Dear colleague,

When the orbitals of a closed-shell Hartree–Fock (HF) or Kohn–Sham (KS) calculation are rotated into one another, the slope of the energy is four times an occupied–virtual element of the Fock matrix. I derive this for you in six problems, and in four more I apply it to H⁻ in a basis of two functions.

My premises are these. The Hamiltonian $\hat H$ is nonrelativistic and spin-free, and the nuclei are clamped. Energies are in hartree, lengths in bohr and angles in radians. The $M$ basis functions $\chi_\mu$ are real, linearly independent and fixed, with overlap matrix $S$. The orbitals $\varphi_p=\sum_\mu\chi_\mu C_{\mu p}$ are real and orthonormal, so the square matrix $C$ obeys $C^TSC=1$.

The first $n$ orbitals are doubly occupied and carry the labels $i,j$. The others are virtual, with labels $a,b$, while $p,q$ stand for either kind. The diagonal matrix $O$ has entries $o_i=1$ and $o_a=0$. I write $h$ for kinetic energy plus nuclear attraction, and

$$(\mu\nu|\lambda\tau)=\iint\frac{\chi_\mu(\mathbf r)\chi_\nu(\mathbf r)\,\chi_\lambda(\mathbf r')\chi_\tau(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r'$$

for the repulsion integrals. With Latin indices, the same symbols denote integrals over orbitals.

## Problem 1. Remove the constraint

Let $C_0$ be an orthonormal set of orbitals. Show that $C=C_0e^K$ is orthonormal for any real antisymmetric $K$, and find the first-order change of the density matrix $P=2COC^T$.

**Solution.** From $K^T=-K$ you have $(e^K)^T=e^{-K}$, hence

$$C^TSC=e^{-K}C_0^TSC_0\,e^K=1.$$

Conversely, any orthonormal set is $C_0U$ with $U$ orthogonal. Reversing the sign of one orbital leaves $P$ unchanged, so we may take $\det U=1$, and every such $U$ is the exponential of a real antisymmetric matrix. The parametrisation therefore reaches every closed-shell density matrix in the basis.

As independent variables I choose the $K_{pq}$ with $p>q$; changing one of them changes $K_{qp}=-K_{pq}$ with it. To first order $\delta\varphi_q=\sum_p\varphi_pK_{pq}$. This fixes the sign convention: a positive $K_{ai}$ adds $\varphi_a$ to $\varphi_i$ and subtracts $\varphi_i$ from $\varphi_a$.

Expanding $P=2C_0e^KOe^{-K}C_0^T$ to first order gives

$$\delta P=2C_0[K,O]C_0^T,\qquad [K,O]_{pq}=(o_q-o_p)K_{pq}.\tag{1}$$

The commutator has the value $K_{ai}$ in both positions $ai$ and $ia$, and its two diagonal blocks are zero.

## Problem 2. Differentiate with respect to the density matrix

Find the first-order change of

$$E=\operatorname{Tr}(hP)+\tfrac12\operatorname{Tr}(PJ[P])-\tfrac x4\operatorname{Tr}(PX[P])+E_{xc}[\rho]+V_{nn},\tag{2}$$

where the Coulomb and exchange matrices are

$$J[P]_{\mu\nu}=\sum_{\lambda\tau}(\mu\nu|\lambda\tau)P_{\lambda\tau},\qquad X[P]_{\mu\nu}=\sum_{\lambda\tau}(\mu\lambda|\nu\tau)P_{\lambda\tau}.$$

The density is $\rho=\sum_{\mu\nu}P_{\mu\nu}\chi_\mu\chi_\nu$, and the nuclear repulsion $V_{nn}$ is constant. HF has $x=1$ and $E_{xc}=0$. KS has $x=0$, or a fixed fraction $x$ for a hybrid, and I take $E_{xc}$ to be a differentiable functional of $\rho$.

**Solution.** Both $J$ and $X$ are linear in their argument. The permutation symmetry of real integrals gives $\operatorname{Tr}(AJ[B])=\operatorname{Tr}(BJ[A])$ for symmetric matrices $A$ and $B$, and likewise for $X$. Each quadratic term in (2) thus contributes two equal first-order pieces.

With $v_{xc}=\delta E_{xc}/\delta\rho$, the chain rule gives $\delta E_{xc}=\int v_{xc}\,\delta\rho\,d^3r=\operatorname{Tr}(V\delta P)$, where $V_{\mu\nu}=\int\chi_\mu v_{xc}\chi_\nu\,d^3r$. Collecting the pieces, you obtain

$$\delta E=\operatorname{Tr}(\mathcal F\,\delta P),\qquad \mathcal F=h+J[P]-\tfrac x2X[P]+V.\tag{3}$$

The symmetric matrix $\mathcal F$ is the Fock matrix over the basis functions. Over the orbitals I call it $F=C^T\mathcal FC$, and for HF its elements are

$$F_{pq}=h_{pq}+\sum_j\big[2(pq|jj)-(pj|qj)\big].\tag{4}$$

The dependence of the mean field on the orbitals is already included in (3): it cancels the factor of one half by which the energy avoids counting each interaction twice.

## Problem 3. Find the orbital gradient

Combine the two results to find $\partial E/\partial K_{pq}$ at $K=0$. Which rotations leave the energy unchanged?

**Solution.** Insert (1) into (3) and use the cyclic property of the trace:

$$\delta E=2\operatorname{Tr}(F[K,O])=2\sum_{pq}(o_q-o_p)F_{pq}K_{pq}=4\sum_{ai}F_{ai}K_{ai}.$$

In the last step the terms $ai$ and $ia$ are equal, because $F$ is symmetric while $o_q-o_p$ and $K_{pq}$ both change sign. At $K=0$, therefore,

$$\boxed{\frac{\partial E}{\partial K_{ai}}=4F_{ai},\qquad \frac{\partial E}{\partial K_{ij}}=\frac{\partial E}{\partial K_{ab}}=0.}\tag{5}$$

One factor of 2 comes from the double occupation, and the other from the two elements of $\delta P$ that each $K_{ai}$ controls. We have not assumed self-consistency: (5) holds for any orthonormal $C_0$, with $F$ built from the density of that same $C_0$.

If $K$ has no occupied–virtual block, it commutes with $O$, and $e^KOe^{-K}=O$. Such rotations leave $P$ and $E$ unchanged even at finite angles. They are redundant, and $n(M-n)$ variables remain.

The choice $K_{ai}=-tF_{ai}$ gives $\delta E=-4t\sum_{ai}F_{ai}^2$. As long as some $F_{ai}$ differs from zero, you can thus lower the energy with a sufficiently small positive step $t$.

## Problem 4. Move away from the origin

Find the gradient at finite $K$, with $C_0$ held fixed, and decide when it keeps the form (5).

**Solution.** Build $F$ from the current orbitals $C=C_0e^K$, and define the antisymmetric matrix $g=4[F,O]$, which has $g_{ai}=4F_{ai}$ and zero diagonal blocks. By (5), a further small rotation $\Lambda$ of these orbitals changes the energy by $\tfrac12\operatorname{Tr}(g^T\Lambda)$.

To relate $\Lambda$ to $\delta K$, integrate the identity

$$\frac{d}{d\xi}\left[e^{-\xi K}e^{\xi(K+\delta K)}\right]=e^{-\xi K}\,\delta K\,e^{\xi(K+\delta K)}$$

from 0 to 1. To first order this gives $e^{K+\delta K}=e^K(1+\Lambda)$ with $\Lambda=\int_0^1e^{-\xi K}\,\delta K\,e^{\xi K}d\xi$. Moving the exponentials around the trace, you find $\delta E=\tfrac12\operatorname{Tr}(G^T\delta K)$, so that $\partial E/\partial K_{pq}=G_{pq}$ with

$$G=\int_0^1e^{\xi K}g\,e^{-\xi K}d\xi=g+\tfrac12[K,g]+\dots\tag{6}$$

The diagonal blocks of $G$ need not vanish. For example, $[K,g]_{ij}=\sum_a(g_{ai}K_{aj}-K_{ai}g_{aj})$.

The form (5) is recovered whenever $K$ commutes with $g$. You can secure this by taking the current orbitals as the new $C_0$ after each step, so that $K=0$ again. It also holds at every angle when $M=2$, since all antisymmetric $2\times2$ matrices are multiples of one matrix.

## Problem 5. Let the spins rotate separately

Give each spin $\sigma=\alpha,\beta$ its own orbitals $C^\sigma=C_0^\sigma e^{K^\sigma}$ and its own occupation matrix $O^\sigma$. Find the gradient of this unrestricted energy.

**Solution.** The spin density matrices are $P^\sigma=C^\sigma O^\sigma C^{\sigma T}$, without a factor of 2, and $P=P^\alpha+P^\beta$. The exchange term of (2) becomes $-\tfrac x2\sum_\sigma\operatorname{Tr}(P^\sigma X[P^\sigma])$. I take $E_{xc}[\rho^\alpha,\rho^\beta]$ to be differentiable, symmetric in the two spin densities, and equal to the closed-shell functional when they coincide. The steps of Problem 2 give

$$\delta E=\sum_\sigma\operatorname{Tr}(\mathcal F^\sigma\delta P^\sigma),\qquad \mathcal F^\sigma=h+J[P]-xX[P^\sigma]+V^\sigma,$$

where $V^\sigma$ is the matrix of $\delta E_{xc}/\delta\rho^\sigma$. Equation (1) now lacks its factor of 2, so at $K^\alpha=K^\beta=0$

$$\frac{\partial E}{\partial K^\sigma_{ai}}=2F^\sigma_{ai},\tag{7}$$

and the occupied–occupied and virtual–virtual derivatives of each spin vanish.

For a closed shell with common orbitals, $P^\alpha=P^\beta=P/2$ and $F^\alpha=F^\beta=F$. Setting $K^\alpha=K^\beta=K$ then adds two equal contributions (7) and returns $4F_{ai}$.

## Problem 6. Obtain the Brillouin condition

State the condition for a stationary energy. Relate it to the orbital eigenvalue equation and, for HF, to matrix elements of $\hat H$.

**Solution.** By (5), the closed-shell energy is stationary if and only if

$$\boxed{F_{ai}=0\quad\text{for all }a,i.}\tag{8}$$

By (7), the unrestricted condition is $F^\sigma_{ai}=0$ for both spins.

When (8) holds, $F$ is block diagonal. You can diagonalise each block by a redundant rotation, which changes neither $P$ nor $\mathcal F$. Then $C^T\mathcal FC=\varepsilon$ is diagonal, and multiplication by $(C^T)^{-1}=SC$ gives the Roothaan equations

$$\mathcal FC=SC\varepsilon.\tag{9}$$

Conversely, any self-consistent orthonormal solution of (9) has a diagonal $F$ and satisfies (8).

In HF the energy is $\langle\Phi|\hat H|\Phi\rangle$, where $\Phi$ is the normalised Slater determinant. Let $\Phi_{i\sigma}^{a\sigma}$ be the determinant in which orbital $a$ takes the place of orbital $i$ for spin $\sigma$. A determinant is linear in each orbital and vanishes when an orbital is repeated, so to first order

$$\delta\Phi=\sum_{ai\sigma}K^\sigma_{ai}\Phi_{i\sigma}^{a\sigma},\qquad \delta E=2\sum_{ai\sigma}K^\sigma_{ai}\langle\Phi_{i\sigma}^{a\sigma}|\hat H|\Phi\rangle.$$

Comparison with (7) shows that $\langle\Phi_{i\sigma}^{a\sigma}|\hat H|\Phi\rangle=F^\sigma_{ai}$. For a closed shell, the normalised singlet $\Phi_S=(\Phi_{i\alpha}^{a\alpha}+\Phi_{i\beta}^{a\beta})/\sqrt2$ therefore has

$$\langle\Phi_S|\hat H|\Phi\rangle=\sqrt2\,F_{ai}.\tag{10}$$

A stationary HF determinant thus has no Hamiltonian matrix element with these single excitations, which is Brillouin's theorem. Equation (10) rests on the HF premise $E=\langle\Phi|\hat H|\Phi\rangle$, whereas (5), (7) and (8) hold for KS as well.

## Problem 7. Set up H⁻ in two functions

Treat two electrons around a proton in HF, with the normalised Slater functions

$$\chi_\mu=(\zeta_\mu^3/\pi)^{1/2}e^{-\zeta_\mu r},\qquad \mu=1,2.$$

As assumed parameters I take $\zeta_1$ = 1 and $\zeta_2$ = 0.3 in inverse bohr, so all numbers below belong to this model. Find the integrals and an orthonormal starting set.

**Solution.** Each product of basis functions is a multiple of a normalised exponential cloud:

$$\chi_\mu\chi_\nu=S_{\mu\nu}\frac{\gamma^3}{8\pi}e^{-\gamma r},\qquad \gamma=\zeta_\mu+\zeta_\nu,\qquad S_{\mu\nu}=\frac{8(\zeta_\mu\zeta_\nu)^{3/2}}{\gamma^3}.$$

The cloud has $\langle1/r\rangle=\gamma/2$, and the kinetic integral is $\tfrac12\int\nabla\chi_\mu\cdot\nabla\chi_\nu\,d^3r=\tfrac12\zeta_\mu\zeta_\nu S_{\mu\nu}$. Hence

$$h_{\mu\nu}=\tfrac12S_{\mu\nu}(\zeta_\mu\zeta_\nu-\zeta_\mu-\zeta_\nu).$$

By Gauss's law the cloud produces the potential $[1-(1+\gamma r/2)e^{-\gamma r}]/r$. Averaging this over a second cloud of exponent $\gamma'$ gives

$$I(\gamma,\gamma')=\frac{\gamma\gamma'(\gamma^2+3\gamma\gamma'+\gamma'^2)}{2(\gamma+\gamma')^3},$$

so that $(\mu\nu|\lambda\tau)=S_{\mu\nu}S_{\lambda\tau}\,I(\zeta_\mu+\zeta_\nu,\zeta_\lambda+\zeta_\tau)$.

The overlap is $S_{12}$ = 0.59833. For the occupied and virtual columns of $C_0$ I choose

$$u=\chi_1,\qquad v=\frac{\chi_2-S_{12}\chi_1}{\sqrt{1-S_{12}^2}}.$$

With our $\zeta_1$, the function $u$ is the ground state of the hydrogen atom. It is an eigenfunction of $h$ and orthogonal to $v$, so $h_{uv}=0$. Transforming each index with $C_0$ gives the remaining integrals:

| Integral | Value (hartree) |
|---|---|
| $h_{uu}$ | -0.50000 |
| $h_{vv}$ | -0.11838 |
| $(uu\vert uu)$ | 0.62500 |
| $(uu\vert uv)$ | -0.10231 |
| $(uu\vert vv)$ | 0.22754 |
| $(uv\vert uv)$ | 0.03082 |
| $(uv\vert vv)$ | -0.01470 |
| $(vv\vert vv)$ | 0.15239 |

## Problem 8. Check the gradient directly

Write the energy of this model as a function of the single variable $\theta=K_{ai}$. Differentiate it without using (5), and evaluate the slope at the start.

**Solution.** With $c=\cos\theta$ and $s=\sin\theta$,

$$K=\begin{pmatrix}0&-\theta\\ \theta&0\end{pmatrix},\qquad e^K=\begin{pmatrix}c&-s\\ s&c\end{pmatrix},$$

so $\varphi_i=cu+sv$ and $\varphi_a=-su+cv$. For one doubly occupied orbital, (2) reduces to $E=2h_{ii}+(ii|ii)$. With the abbreviation $L=(uu|vv)+2(uv|uv)$, this is

$$\begin{aligned}E(\theta)={}&2c^2h_{uu}+2s^2h_{vv}+c^4(uu|uu)+4c^3s(uu|uv)\\&+2c^2s^2L+4cs^3(uv|vv)+s^4(vv|vv).\end{aligned}\tag{11}$$

The orbitals obey $d\varphi_i/d\theta=\varphi_a$ and $d\varphi_a/d\theta=-\varphi_i$. The occupied orbital appears twice in $h_{ii}$ and four times in $(ii|ii)$, so

$$E'(\theta)=4h_{ai}+4(ai|ii).$$

Independently, (4) gives $F_{ai}=h_{ai}+2(ai|ii)-(ai|ii)=h_{ai}+(ai|ii)$. Thus $E'=4F_{ai}$ at every angle, as Problem 4 requires for $M=2$. In terms of the tabulated integrals,

$$\begin{aligned}F_{ai}(\theta)={}&cs(h_{vv}-h_{uu})-c^3s(uu|uu)+(c^4-3c^2s^2)(uu|uv)\\&+cs(c^2-s^2)L+(3c^2s^2-s^4)(uv|vv)+cs^3(vv|vv).\end{aligned}\tag{12}$$

At $\theta=0$ both electrons occupy the hydrogen orbital, and the energy is -0.37500 hartree. The slope is $4(uu|uv)$ = -0.40924 hartree per radian. Since $h_{uv}=0$, the whole of this slope comes from the electron repulsion. It is negative, so you lower the energy by mixing in the more diffuse function $\chi_2$ with a positive coefficient.

## Problem 9. Reach the stationary point

Find the curvature $E''$, construct an iteration that drives $F_{ai}$ to zero, and determine its rate of convergence.

**Solution.** A second differentiation gives

$$E''=4\big[h_{aa}-h_{ii}+(aa|ii)-(ii|ii)+2(ai|ai)\big].$$

From (4), $F_{ii}=h_{ii}+(ii|ii)$ and $F_{aa}=h_{aa}+2(aa|ii)-(ai|ai)$. With $\Delta=F_{aa}-F_{ii}$, the curvature becomes

$$E''=4\big[\Delta-(aa|ii)+3(ai|ai)\big].\tag{13}$$

Newton's step is $-E'/E''$. I define the iteration by putting $4\Delta$ in place of $E''$, so that the Fock matrix alone determines the step:

$$\theta_{k+1}=\theta_k-\frac{F_{ai}(\theta_k)}{\Delta(\theta_k)}.\tag{14}$$

For $\Delta\ne0$ its fixed points are the solutions of (8). Starting from the hydrogen orbital, you get the following sequence, in atomic units:

| $k$ | $\theta_k$ | $E$ | $4F_{ai}$ | $\Delta$ |
|---|---|---|---|---|
| 0 | 0 | -0.375000 | -0.409240 | 0.1809 |
| 1 | 0.56561 | -0.471899 | 0.198510 | 0.3523 |
| 2 | 0.42473 | -0.485020 | -0.012624 | 0.3624 |
| 3 | 0.43344 | -0.485074 | 0.000311 | 0.3631 |

The root of (12) that it approaches is $\theta_*$ = 0.43323, with energy $E_*$ = -0.485074 hartree. The occupied orbital there has the coefficients 0.5941 on $\chi_1$ and 0.5239 on $\chi_2$. The Fock matrix is now diagonal, so (9) is solved, with $\varepsilon_i$ = -0.0523 and $\varepsilon_a$ = 0.3108 hartree. By (10), the coupling to the singly excited singlet has gone from -0.1447 hartree at the start to zero.

At $\theta_*$ the integrals are $(aa|ii)$ = 0.2997 and $(ai|ai)$ = 0.1029 hartree. Equation (13) gives $E''$ = 1.489 hartree per square radian. This is positive, so the point is a local minimum of the closed-shell energy.

Linearising (14) about $\theta_*$, where $F_{ai}=0$ and $dF_{ai}/d\theta=E''/4$, shows that each step multiplies a small error in the angle by

$$\kappa=1-\frac{E''}{4\Delta}=\frac{(aa|ii)-3(ai|ai)}{\Delta}.$$

Here $\kappa$ = −0.0252. Its magnitude is below one and its sign is negative, so nearby iterates converge and alternate about $\theta_*$.

You can also read the remaining energy error from the gradient. To leading order in $\theta-\theta_*$, the slope is $E''(\theta-\theta_*)$, and hence $E-E_*=(4F_{ai})^2/(2E'')$. For $k=2$ this estimate is 5.35 × 10⁻⁵ hartree, while (11) gives 5.37 × 10⁻⁵ hartree.

## Problem 10. Release the spins in H⁻

Show that the solution just found is also stationary in the unrestricted model, and decide whether it is a minimum there.

**Solution.** Let the two electrons occupy $\varphi_\sigma=u\cos\theta_\sigma+v\sin\theta_\sigma$, one for each spin. Their spins are opposite, so the energy is

$$E_U=h_{\alpha\alpha}+h_{\beta\beta}+(\alpha\alpha|\beta\beta),$$

where the indices stand for $\varphi_\alpha$ and $\varphi_\beta$. At equal angles, differentiation with respect to either one gives $2h_{ai}+2(ai|ii)=2F_{ai}$, in agreement with (7). Both derivatives vanish at $\theta_\alpha=\theta_\beta=\theta_*$.

The second derivatives at that point are

$$\frac{\partial^2E_U}{\partial\theta_\sigma^2}=2\big[\Delta-(aa|ii)+(ai|ai)\big],\qquad \frac{\partial^2E_U}{\partial\theta_\alpha\partial\theta_\beta}=4(ai|ai).$$

Moving both angles together reproduces (13). Moving them oppositely, with $\theta_\alpha=\theta_*+\eta$ and $\theta_\beta=\theta_*-\eta$, reverses the sign of the mixed term:

$$\frac{d^2E_U}{d\eta^2}\bigg|_{\eta=0}=4\big[\Delta-(aa|ii)-(ai|ai)\big].$$

This curvature is -0.158 hartree per square radian, which is negative. At the finite displacement $\eta$ = 0.3, you find $E_U$ = -0.488579 hartree, below $E_*$.

The displacement $\eta$ runs along the horizontal axis of the plot, which shows $E_U-E_*$ for opposite rotations of the two spins and, at one tenth of its size, for the common rotation $\theta_\alpha=\theta_\beta=\theta_*+\eta$, with $\zeta_1$ = 1 and $\zeta_2$ = 0.3 held fixed. Both curves are flat at $\eta=0$, as the Brillouin condition requires. You can see that the common rotation raises the energy on either side, whereas the opposite rotation lowers it into two equal wells, which differ only by an exchange of the spins.

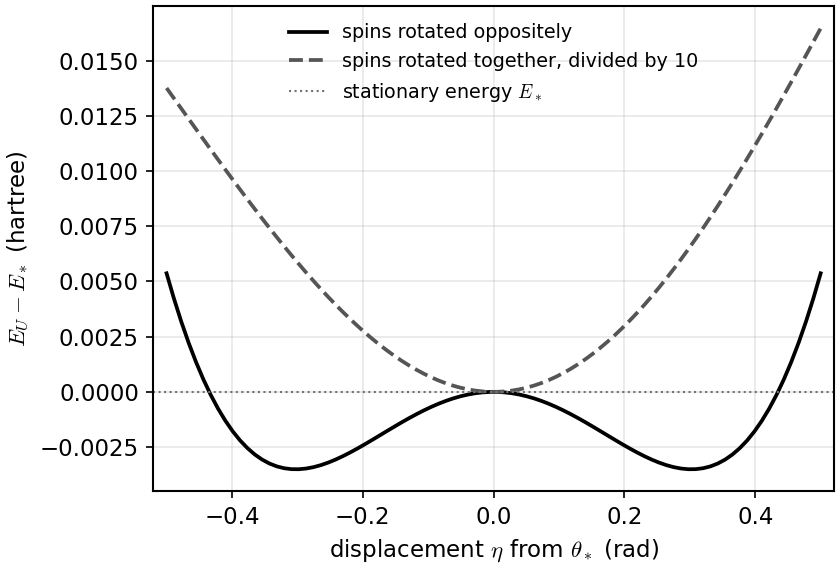

For H⁻ in this two-function basis, the Brillouin condition $F_{ai}=0$ at $\theta_*$ = 0.43323 therefore marks a local minimum of the closed-shell energy and a saddle point of the unrestricted energy, both at -0.485074 hartree.

Yours,
your colleague in theory